Dear colleague,

The pull-up stage of your SiGe BiCMOS clock driver can be modelled as a MOS transistor that feeds a constant current $I$ into the base of an npn emitter follower, with the clock load $C$ on the emitter. With a forward transit time $\tau_F$, no recombination and no capacitance on the base node, the load rises by $\Delta V$ in the time

$$t_d=\tau_F\left(\sqrt{1+\frac{2C\,\Delta V}{I\,\tau_F}}-1\right). \tag{1}$$

For large $C$ this delay grows as $\sqrt{C}$. I derive it for you twice, once from a differential equation for the stored charge and once by counting single electrons, and then set out what each route assumes.

## The circuit and its premises

The collector is tied to the supply. The base current and the collector current $I_C$ count as positive when they flow into the transistor. The emitter current $I_E$ counts as positive when it flows out of the transistor into the load. The elementary charge is $q$, and $V(t)$ is the rise of the output above its initial voltage, so that $V(0)=0$ and $V(t_d)=\Delta V$. Both routes start from five premises.

1. The MOS current is switched on at $t=0$ and keeps the value $I$ throughout the swing, whatever the base voltage.
2. The load is a constant capacitance $C$, charged by the emitter current and by nothing else.
3. The bipolar transistor holds no excess charge at $t=0$ and is forward active afterwards. Its stored charge resides in the base, which stays neutral, so that excess electrons and excess holes are equal in number.
4. No hole is lost from the base, either by recombination or by injection into the emitter.
5. The base node has no capacitance. This includes the depletion capacitances of both junctions and the drain capacitance of the MOS transistor.

I use the dimensionless time and load

$$\theta=\frac{t}{\tau_F},\qquad \theta_d=\frac{t_d}{\tau_F},\qquad \lambda=\frac{C\,\Delta V}{I\,\tau_F}.$$

Thus $\lambda$ is the time that the MOS current would need to charge the load unaided, in units of $\tau_F$.

## First route: charge control

Describe the transistor by one variable, the excess hole charge $Q(t)$ in the base. By neutrality, $Q$ is also the magnitude of the electron charge on its way from emitter to collector. The premise proper to this route is the quasi-static charge-control relation

$$I_C(t)=\frac{Q(t)}{\tau_F}, \tag{2}$$

taken to hold at every instant with a constant $\tau_F$.

The first step is the balance of holes. By premise 5 all of the MOS current enters the base, and by premise 4 none of the charge it brings leaves again. Hence

$$\frac{dQ}{dt}=I,\qquad Q(t)=It, \tag{3}$$

where the constant of integration vanishes by premise 3. Inserted into (2), this gives a collector current that rises linearly, $I_C=It/\tau_F$.

The second step is Kirchhoff's current law for the transistor as a whole. The transistor stays neutral, so the two currents that enter it leave together through the emitter:

$$I_E=I+I_C=I\left(1+\frac{t}{\tau_F}\right). \tag{4}$$

The base current appears both in (3) and in (4) without being counted twice. Each hole stored in the base is matched by an electron drawn in through the emitter, so the current that builds up $Q$ also flows in the emitter lead.

The third step is the load equation $C\,dV/dt=I_E$. Integrating (4) from $V(0)=0$ gives

$$C\,V(t)=It+\frac{I\,t^2}{2\tau_F}. \tag{5}$$

The first term is the charge supplied by the MOS transistor, and the second is the charge drawn from the supply through the collector.

Finally, set $V=\Delta V$ and divide by $I\tau_F$:

$$\lambda=\theta_d+\frac{\theta_d^2}{2},\qquad\text{or}\qquad (1+\theta_d)^2=1+2\lambda. \tag{6}$$

One root of this quadratic is negative and lies before the switching instant. The other is $\theta_d=\sqrt{1+2\lambda}-1$, which is (1).

## Second route: counting electrons

This route uses neither relation (2) nor a differential equation for the stored charge. It follows each hole that enters the base and counts the electrons that this hole causes to be taken from the load. Every such electron raises the charge of the load by $q$.

When a hole enters the base, neutrality draws one electron in from the emitter. That electron stays for a residence time $T$ and then leaves for the collector. The hole remains, by premise 4, so a second electron is drawn in at the instant the first one leaves, then a third when the second leaves, and so on. Each hole therefore starts an unending chain of electrons. I count net crossings of the emitter junction, so an electron that returns to the emitter and is replaced counts as the same electron.

The premise proper to this route is statistical. The residence times are independent of one another and of the arrival of the holes. An electron in the base leaves during $dt$ with probability $dt/\tau_F$, however long it has been there. Its probability of still being present after a time $T$ is then $e^{-T/\tau_F}$, and the residence time has the density

$$f(T)=\frac{1}{\tau_F}\,e^{-T/\tau_F}, \tag{7}$$

whose mean is $\tau_F$.

Consider one chain, and measure its age $u$ from the arrival of its hole. The $k$-th replacement takes place at the age $S_k=T_1+\dots+T_k$. The density of $S_k$ is

$$g_k(x)=\frac{x^{k-1}\,e^{-x/\tau_F}}{\tau_F^{\,k}\,(k-1)!}. \tag{8}$$

For $k=1$ this is (7). If it holds for some $k$, adding one more independent residence time gives the convolution

$$\int_0^x g_k(y)\,f(x-y)\,dy=\frac{e^{-x/\tau_F}}{\tau_F^{\,k+1}(k-1)!}\int_0^x y^{k-1}\,dy=g_{k+1}(x),$$

so (8) holds for every $k$ by induction.

Let $K(u)$ be the number of replacements up to the age $u$. The $k$-th replacement adds one to $K$ if $S_k\le u$, and this has the probability $P_k(u)=\int_0^u g_k(x)\,dx$. The mean of $K$ is the sum of these probabilities. All terms are non-negative, so sum and integral may be exchanged, and the sum is the exponential series:

$$\langle K(u)\rangle=\int_0^u\frac{e^{-x/\tau_F}}{\tau_F}\sum_{k=1}^{\infty}\frac{(x/\tau_F)^{k-1}}{(k-1)!}\,dx=\frac{u}{\tau_F}.$$

Including the electron that came in with the hole, a chain of age $u$ has taken from the load the mean number of electrons

$$n(u)=1+\frac{u}{\tau_F}. \tag{9}$$

Now add up the chains. Holes arrive at the mean rate $I/q$, so at time $t$ the mean number of chains with ages between $u$ and $u+du$ is $(I/q)\,du$, for $0<u<t$. The total number $N$ of electrons taken from the load therefore satisfies

$$C\,\langle V(t)\rangle=q\,\langle N(t)\rangle=I\int_0^t n(u)\,du. \tag{10}$$

With (9), the integral is the product of the duration $t$ and the value of $n$ at the mean age $t/2$. In words, $It/q$ holes have each moved $1+t/(2\tau_F)$ electrons on average. The mean voltage reaches $\Delta V$ when this product equals $C\Delta V/q$:

$$\frac{I\,t_d}{q}\left(1+\frac{t_d}{2\tau_F}\right)=\frac{C\,\Delta V}{q}. \tag{11}$$

Multiplying by $2q/(I\tau_F)$ and adding 1 to both sides gives $(1+\theta_d)^2=1+2\lambda$, whose positive root is again (1). The count also explains the square root: the number of chains grows as $t$, and so does the yield of each chain once $t\gg\tau_F$, so the charge moved grows as $t^2$.

## The load law in a model driver

Expanding (1) for small and for large loads gives

$$t_d=\frac{C\Delta V}{I}\left[1-\frac{\lambda}{2}+O(\lambda^2)\right]\qquad(\lambda\ll1),$$

$$t_d=\sqrt{\frac{2\,C\,\Delta V\,\tau_F}{I}}-\tau_F+O\!\left(\tau_F\lambda^{-1/2}\right)\qquad(\lambda\gg1). \tag{12}$$

A small load is charged by the MOS current before the collector current has built up. For a large load the leading term is the geometric mean of $2\tau_F$ and the unaided charging time $C\Delta V/I$. Differentiating (6) gives $d\lambda=(1+\theta_d)\,d\theta_d$, and hence the local exponent

$$\frac{d\ln t_d}{d\ln C}=\frac12+\frac{1}{2(1+\theta_d)},$$

which falls steadily from 1 to 1/2 as the load grows.

Take your transit time $\tau_F$ = 1 ps, with an assumed drive $I$ = 1 mA, an assumed swing $\Delta V$ = 1 V and the four assumed loads of the table. All the resulting figures belong to this model driver.

| $C$ (fF) | Unaided time $C\Delta V/I$ (ns) | $t_d$ from (1) (ps) | Square-root term of (12) (ps) | Local exponent |
|---|---|---|---|---|
| 25 | 0.0250 | 6.14 | 7.07 | 0.570 |
| 100 | 0.100 | 13.2 | 14.1 | 0.535 |
| 400 | 0.400 | 27.3 | 28.3 | 0.518 |
| 1600 | 1.60 | 55.6 | 56.6 | 0.509 |

Each row has four times the load of the one before, and the delay grows by the successive factors 2.15, 2.07 and 2.04, which approach 2. I take the load of 400 fF as the reference case below. It has $\lambda$ = 400, and by (4) its emitter current at the end of the swing is 28.3 mA.

For comparison with your measured delays, (11) can be written as

$$\frac{C\,\Delta V}{t_d}=I+\frac{I}{2\tau_F}\,t_d.$$

If the premises hold, a plot of $C\Delta V/t_d$ against $t_d$ for several loads is a straight line. Its intercept gives $I$, and its slope then gives $\tau_F$.

## What each route assumes

### Premises common to both

Both routes use premises 1 to 5, so their agreement does not test those premises. Neither uses the relation between base-emitter voltage and current. By premises 1 and 5 that voltage affects neither the drive nor the charge that reaches the base, which is why the temperature and the saturation current do not appear in (1).

To see what premise 4 demands, add a recombination current $Q/(\beta\tau_F)$, where $\beta$ is a constant steady-state current gain. The hole balance becomes $dQ/dt=I-Q/(\beta\tau_F)$, with the solution $Q=\beta I\tau_F\,(1-e^{-\theta/\beta})$. The emitter current is still $I+Q/\tau_F$, and integrating it gives

$$\lambda=(1+\beta)\,\theta_d-\beta^2\left(1-e^{-\theta_d/\beta}\right)=\theta_d+\frac{\theta_d^2}{2}-\frac{\theta_d^3}{6\beta}+\dots \tag{13}$$

To first order in $1/\beta$, the delay is longer than (1) by the fraction $\theta_d^2/[6\beta(1+\theta_d)]$. For an assumed $\beta$ = 200 in the reference case this is 2.2 percent, and solving (13) numerically gives 27.9 ps in place of 27.3 ps. For $\theta_d\gg\beta$, equation (13) tends to $\lambda=(1+\beta)\theta_d-\beta^2$, and the delay is linear in $C$ again. With finite gain, the square-root law therefore occupies the window $\tau_F\ll t_d\ll\beta\tau_F$.

Over which loads does your driver follow the square-root law? The plot shows the delay against $C$ for $\tau_F$ = 1 ps, $I$ = 1 mA and $\Delta V$ = 1 V, from (1) and from (13) with $\beta$ = 200. Both curves leave the unaided time near $t_d=\tau_F$ and approach the square-root term of (12), but as $t_d$ nears $\beta\tau_F$ the finite-gain curve bends upward and returns to a linear law.

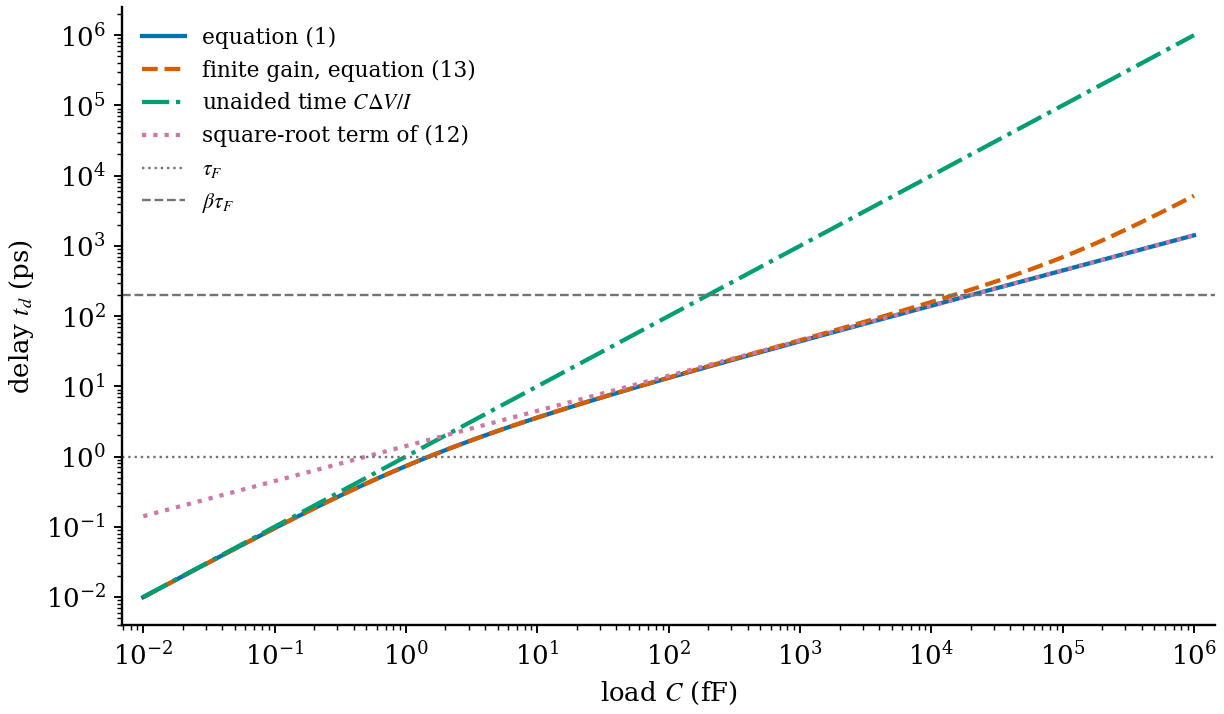

To see what premise 5 demands, connect a capacitance $C_B$ from the base to a fixed potential. If the base voltage has risen by $\Delta V_B$, the hole balance (3) becomes $Q=It-C_B\Delta V_B$. Dropping the last term at the end of the swing requires $C_B\Delta V_B\ll It_d$. By (11), $It_d=C\Delta V/(1+\theta_d/2)$. For a base that rises by as much as the output, $C_B$ must thus be small compared with $C/(1+\theta_d/2)$, which is a stricter condition than $C_B\ll C$. In the reference case this scale is 27.3 fF.

### The first route

Charge control adds relation (2). It assumes that one number, $Q$, describes the state of the base, that the collector current follows this number without lag, and that $\tau_F$ does not depend on the current. The last assumption must hold over the whole ramp, which in the reference case takes the collector current from zero to 27.3 mA. The route treats charge as continuous and makes no assumption about the statistics of individual carriers. It yields a definite voltage at each instant and no fluctuation about it.

### The second route

The count adds immediate replacement, independent residence times and the memoryless law (7), with the same $\tau_F$ however many chains are running. It yields a mean voltage, so here $t_d$ is the time at which the mean reaches $\Delta V$.

The spread about this mean follows from one further assumption, that the holes arrive as a Poisson process. Integration by parts gives $P_k-P_{k+1}=e^{-u/\tau_F}(u/\tau_F)^k/k!$, so $K$ has a Poisson distribution and

$$\left\langle(1+K)^2\right\rangle=1+\frac{3u}{\tau_F}+\frac{u^2}{\tau_F^2}.$$

By Campbell's theorem for independent contributions with Poisson arrivals, the variance of $N$ is the rate $I/q$ times the integral of this mean square over all ages. At $t=t_d$ the standard deviation $\sigma_V$ of the output is then given by

$$\frac{\sigma_V}{\Delta V}=\frac{1}{\lambda}\sqrt{\frac{q}{I\tau_F}\left(\theta_d+\frac{3\theta_d^2}{2}+\frac{\theta_d^3}{3}\right)}.$$

In the reference case this is 0.28 percent of the swing.

### How the two added premises are related

Keep the independent residence times, but let their density $f$ be arbitrary, with mean $\tau_F$ and finite variance $\sigma_T^2$. Equation (10) still holds. Write $\hat f(s)=\int_0^\infty e^{-sT}f(T)\,dT$ for the Laplace transform. Convolutions become products, so $P_k$ has the transform $\hat f^{\,k}/s$, and $n=1+\sum_k P_k$ becomes a geometric series:

$$\hat n(s)=\frac{1}{s\,[1-\hat f(s)]}. \tag{14}$$

If (1) is to hold for every load, differentiating (10) shows that $n$ must have the form (9), whose transform is $1/s+1/(s^2\tau_F)$. Equation (14) then forces $\hat f=1/(1+s\tau_F)$, which is the transform of (7). Among models with independent residence times, the memoryless law is therefore necessary as well as sufficient for (1). It is the statistical counterpart of (2): if each of $Q/q$ electrons leaves at the rate $1/\tau_F$, the mean collector current is $Q/\tau_F$.

The square-root law needs less. Inserting $\hat f=1-s\tau_F+s^2(\tau_F^2+\sigma_T^2)/2+o(s^2)$ into (14) gives, for small $s$,

$$\hat n(s)=\frac{1}{s^2\tau_F}+\frac{\kappa}{s}+o(1/s),\qquad \kappa=\frac12\left(1+\frac{\sigma_T^2}{\tau_F^2}\right).$$

The renewal theorem, in its second-order form for a density with finite variance, gives the corresponding behaviour at large age, $n(u)=u/\tau_F+\kappa+o(1)$. Equation (10) then becomes $\lambda=\theta_d^2/2+\kappa\,\theta_d+o(\theta_d)$, and so, as $C\to\infty$,

$$t_d=\sqrt{\frac{2\,C\,\Delta V\,\tau_F}{I}}-\kappa\,\tau_F+o(\tau_F). \tag{15}$$

The memoryless law has $\sigma_T=\tau_F$ and $\kappa=1$, which returns (12). A narrower distribution has $1/2\le\kappa<1$, so its large-load delay exceeds (1) by at most $\tau_F/2$.

As a model of this kind, let the base be crossed in two successive memoryless stages, each of mean duration $\tau_F/2$. Then $\hat f=(1+s\tau_F/2)^{-2}$, $\sigma_T^2=\tau_F^2/2$ and $\kappa=3/4$. Partial fractions in (14), followed by the integral (10), give

$$n(u)=\frac{u}{\tau_F}+\frac34+\frac14e^{-4u/\tau_F},\qquad \lambda=\frac{\theta_d^2}{2}+\frac{3\theta_d}{4}+\frac{1-e^{-4\theta_d}}{16}.$$

In the reference case the delay is 27.54 ps, against 27.30 ps from (1). The difference of 0.24 ps is close to the limit $\tau_F/4$ that follows from (15).

Under premises 1 to 5 and with independent residence times, the mean residence time thus fixes the coefficient of $\sqrt{C}$ in your driver's delay, the variance fixes the constant offset, and the absence of memory gives the full form (1) at every load.